\section*{Response of a sheared projection to changes in the experiment}

\subsection*{Problem}

A model dopant nucleus of spin $I=3/2$ in a gate oxide has an axially symmetric electric field gradient. Its axis is randomly oriented and makes an angle $\beta$ with the rotor axis. In a multiple-quantum magic-angle-spinning (MQMAS) experiment, the coherence of order $p=-3$ evolves during $t_1$ and the central-transition coherence of order $-1$ is detected during $t_2$. Take the spinning as fast, the coherence transfer as instantaneous and independent of orientation, and the quadrupole coupling to second order. The anisotropic frequency of a coherence between levels $\pm m$ is then proportional to $C(p)L_4(\cos\beta)$, where $L_4$ is the Legendre polynomial of degree four and
\begin{equation}
C(p)=p\left[18I(I+1)-\tfrac{17}{2}p^2-5\right].
\label{eq:C}
\end{equation}
Write this frequency as $q=q_0L_4(\cos\beta)$ during $t_2$ and as $-\kappa q$ during $t_1$, so that $\kappa=-C(p)/C(-1)$. The complex signal of this single pathway, normalised to one at the origin, is
\begin{equation}
s(t_1,t_2)=\left\langle e^{(i\Omega_1-R_1)t_1+(i\Omega_2-R_2)t_2+iq(t_2-\kappa t_1)}\right\rangle
\label{eq:s}
\end{equation}
in the sampled quadrant $t_1,t_2\ge0$, and is set to zero outside it. The brackets average over orientations, and $\Omega_1,\Omega_2$ are the isotropic frequencies. The assumed parameters of the model are $R_1=300\ \mathrm{s^{-1}}$, $R_2=200\ \mathrm{s^{-1}}$ and $q_0/2\pi=1$ kHz.

The spectrum and its phase-sensitive projection after a shear $\lambda\ne0$ are
\begin{equation}
S(\omega_1,\omega_2)=\iint s\,e^{-i(\omega_1t_1+\omega_2t_2)}\,dt_1\,dt_2,
\qquad
P_\lambda(u)=\int S(u-\lambda\omega_2,\omega_2)\,\frac{d\omega_2}{2\pi}.
\label{eq:def}
\end{equation}
Unless stated otherwise, $\lambda=\kappa$. Let $h$ be the height $\mathrm{Re}\,P_\lambda$ at the isotropic position $u_\lambda=\Omega_1+\lambda\Omega_2$, divided by its value in the reference experiment just described. Predict, then calculate, $h$ for each change.

\begin{enumerate}
\item[(a)] $R_2$ is doubled.
\item[(b)] The data with $t_2<t_d=0.2$ ms are replaced by zeros.
\item[(c)] The shear is set to $\lambda=1$.
\item[(d)] The order $p=+3$ is selected, or instead the spin is changed to $5/2$.
\item[(e)] The experiment is replaced by a two-dimensional $J$ spectrum with the same decay rates.
\item[(f)] For $I=3/2$ and $p=+3$, a spin echo extends the record back to $t_2=-\tau$, with $\tau=2$ ms.
\end{enumerate}

\subsection*{Solution}

\paragraph{The projection-slice theorem.}
Inserting $S$ into $P_\lambda$ in \eqref{eq:def} gives the exponent $-iut_1-i\omega_2(t_2-\lambda t_1)$. The integral over $\omega_2/2\pi$ yields $\delta(t_2-\lambda t_1)$, so
\begin{equation}
P_\lambda(u)=\int_{-\infty}^{\infty}s(t,\lambda t)\,e^{-iut}\,dt .
\label{eq:slice}
\end{equation}
Put $\tan\alpha=\lambda$. The lines of constant $u=\omega_1+\lambda\omega_2$ are perpendicular to the axis at angle $\alpha$ to $\omega_1$, and $u\cos\alpha$ is the coordinate along that axis. The projection onto this axis is therefore the one-dimensional transform of the slice through the time origin at angle $\alpha$ to $t_1$.

For $\lambda>0$ the half-line $t>0$ lies in the sampled quadrant. For $\lambda<0$ the slice touches the quadrant at the origin alone, and a single point contributes nothing to the integral. With $\Gamma_\lambda=R_1+\lambda R_2$,
\begin{equation}
P_\lambda(u)=
\begin{cases}
\left\langle\dfrac{1}{\Gamma_\lambda+i[u-u_\lambda-(\lambda-\kappa)q]}\right\rangle, & \lambda>0,\\[2ex]
0, & \lambda<0.
\end{cases}
\label{eq:P}
\end{equation}

\paragraph{Reference experiment.}
Equation \eqref{eq:C} gives $\kappa=7/9$, so $\alpha=37.9^\circ$. On the slice $t_2=\kappa t_1$ the anisotropic phase cancels for every orientation. The real part of the projection is a Lorentzian with $\Gamma=R_1+\kappa R_2=456\ \mathrm{s^{-1}}$. Its height is $1/\Gamma=2.20$ ms, and its full width at half height on the scale $u/2\pi$ is $\Gamma/\pi=145$ Hz.

\paragraph{(a) Faster decay in $t_2$.}
\emph{Prediction.} The slice advances in both times, so $R_2$ broadens the projection even though $\omega_2$ has been integrated out. Only part of $\Gamma$ doubles, so $1/2<h<1$.

\emph{Calculation.} From \eqref{eq:P},
\begin{equation}
h=\frac{\Gamma}{R_1+2\kappa R_2}=0.745.
\end{equation}
The height falls by 25.5\%, and the width rises to 195 Hz.

\paragraph{(b) Loss of the first points.}
\emph{Prediction.} The slice now enters the data at $t=t_d/\kappa$. The height loses the integral over this initial stretch, where the envelope is at most one. It therefore falls by a fraction smaller than $\Gamma t_d/\kappa=11.7\%$.

\emph{Calculation.} From \eqref{eq:slice},
\begin{equation}
h=\Gamma\int_{t_d/\kappa}^{\infty}e^{-\Gamma t}\,dt=e^{-\Gamma t_d/\kappa}=0.889,
\end{equation}
a fall of 11.1\%.

\paragraph{(c) Projection at $+45^\circ$.}
\emph{Prediction.} The slice $t_2=t_1$ stays in the quadrant but leaves the line on which the anisotropy is refocused. The decay rate rises to $\Gamma_1=R_1+R_2$, which alone would give $h=\Gamma/\Gamma_1=0.911$. The residual frequencies $(1-\kappa)q$ lower $h$ further. A Lorentzian is convex in the squared offset and $\langle L_4^2\rangle=1/9$, so Jensen's inequality gives the lower bound $\Gamma\Gamma_1/[\Gamma_1^2+(1-\kappa)^2q_0^2/9]=0.488$.

\emph{Calculation.} With $x=\cos\beta$, numerical integration of \eqref{eq:P} gives
\begin{equation}
h=\int_0^1\frac{\Gamma\,\Gamma_1\,dx}{\Gamma_1^2+(1-\kappa)^2q_0^2L_4(x)^2}=0.579,
\end{equation}
which lies between the two bounds.

The shear $\lambda$ is varied in the figure, which shows $h$ from \eqref{eq:P} and the same two bounds, written for general $\lambda$, at fixed $R_1=300\ \mathrm{s^{-1}}$, $R_2=200\ \mathrm{s^{-1}}$ and $q_0/2\pi=1$ kHz. The three curves meet at $h=1$ for $\lambda=\kappa$, where the anisotropy is refocused; on either side the residual frequencies $(\lambda-\kappa)q$ pull the height well below the value set by decay alone. For $\lambda<0$ the slice leaves the sampled quadrant and the projection vanishes.

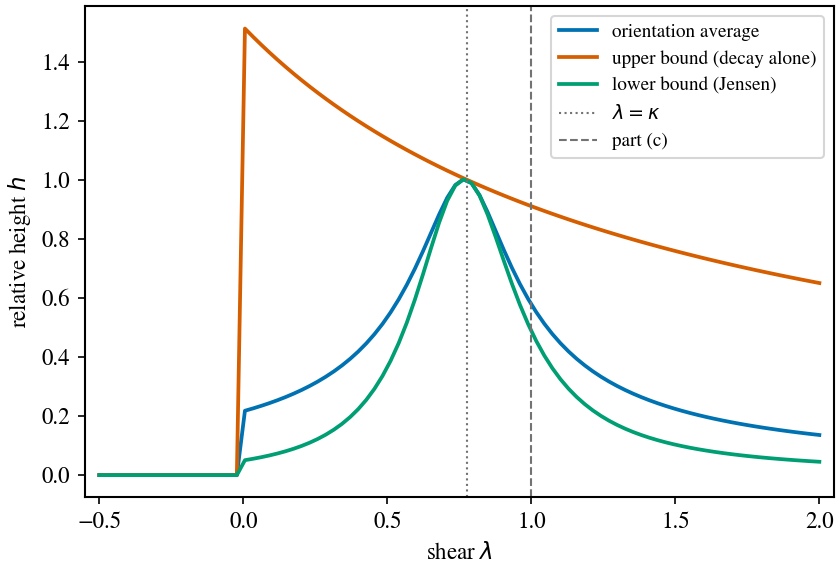

\paragraph{(d) Opposite pathway or different spin.}
\emph{Prediction.} Since $C(p)$ is odd, $p=+3$ gives $\kappa=-7/9$. The anisotropy now cancels where $t_1$ and $t_2$ have opposite signs. No data lie there, so the whole projection vanishes and $h=0$.

\emph{Calculation.} For one orientation and $\lambda=\kappa$, put $w=\omega_2-\Omega_2-q$ and $\Delta=u-u_\kappa$. The sheared spectrum is
\begin{equation}
S=\frac{1}{[R_1+i(\Delta-\kappa w)]\,(R_2+iw)},
\label{eq:S}
\end{equation}
with poles at $w=iR_2$ and $w=(\Delta-iR_1)/\kappa$. For $\kappa<0$ both lie in the upper half-plane. Because $S$ falls as $w^{-2}$, the contour may be closed in the lower half-plane, and the integral is zero for every $\Delta$.

The peak value of \eqref{eq:S} remains $1/(R_1R_2)$, so the zero results from cancellation. At $\Delta=0$,
\begin{equation}
\mathrm{Re}\,P_\kappa=\int\frac{R_1R_2+\kappa w^2}{(R_1^2+\kappa^2w^2)(R_2^2+w^2)}\,\frac{dw}{2\pi}
=\frac{1+\operatorname{sgn}\kappa}{2(R_1+|\kappa|R_2)}.
\end{equation}
The term $R_1R_2$ comes from the product of the two absorption shapes, and the term $\kappa w^2$ from the product of the two dispersion shapes. Their integrals have equal size: they add for $\kappa>0$ and cancel for $\kappa<0$.

For $I=5/2$ and $p=-3$, equation \eqref{eq:C} gives $\kappa=-19/12$, and again $h=0$. Making both changes gives $\kappa=+19/12$ and restores the line, with $h=\Gamma/(R_1+19R_2/12)=0.739$ at unchanged decay rates.

\paragraph{(e) The $J$ spectrum.}
Consider one spin of a weakly coupled pair of spins $1/2$, with coupling $J$ in hertz. An ideal $\pi$ pulse on both spins at the middle of $t_1$ refocuses the shift and leaves the coupling active. The two doublet components acquire the phases $\Omega_2t_2\pm\pi J(t_1+t_2)$. This is \eqref{eq:s} with $\Omega_1=0$, $\kappa=-1$ and an average over $q=\pm\pi J$.

\emph{Prediction.} The coupling cancels on the slice $t_1=-t_2$, which lies outside the sampled quadrant. The decoupled projection, at $\alpha=-45^\circ$, must vanish.

\emph{Calculation.} For each component, \eqref{eq:S} has its poles at $w=iR_2$ and $w=-\Delta+iR_1$, both above the real axis. Hence
\begin{equation}
P_{-1}(u)=0\quad\text{for all }u,
\end{equation}
for any $J$ and any positive decay rates. Real and imaginary parts both vanish, so no constant phase correction recovers a line. The other diagonal, $\lambda=+1$, does not decouple: by \eqref{eq:P} its lines lie at $u=\Omega_2\pm2\pi J$.

\paragraph{(f) Sampling negative $t_2$.}
Let the pathway be $+3\to+1\to-1$, with an ideal central-transition $\pi$ pulse a time $\tau$ after the transfer. Measure $t_2$ from the spin echo, a further $\tau$ later. The single-quantum coherences then decay for a total time $2\tau+t_2$. The signal is \eqref{eq:s} multiplied by $e^{-2R_2\tau}$, with $\kappa=-7/9$ and $t_2\ge-\tau$.

\emph{Prediction.} The slice now crosses the data for $0\le t\le\tau/|\kappa|$, so $h$ rises from zero to a positive value. Its envelope starts at $e^{-2R_2\tau}$ and decays at the rate $\Gamma_-=R_1-|\kappa|R_2=144\ \mathrm{s^{-1}}$. Thus $h<\Gamma e^{-2R_2\tau}\tau/|\kappa|=0.526$.

\emph{Calculation.} From \eqref{eq:slice},
\begin{equation}
h=\Gamma e^{-2R_2\tau}\int_0^{\tau/|\kappa|}e^{-\Gamma_-t}\,dt
=\frac{\Gamma}{\Gamma_-}\,e^{-2R_2\tau}\left(1-e^{-\Gamma_-\tau/|\kappa|}\right)=0.440.
\end{equation}
As $\tau\to0$ the sampled part of the slice shrinks to the origin, and $h$ returns to the zero found in (d).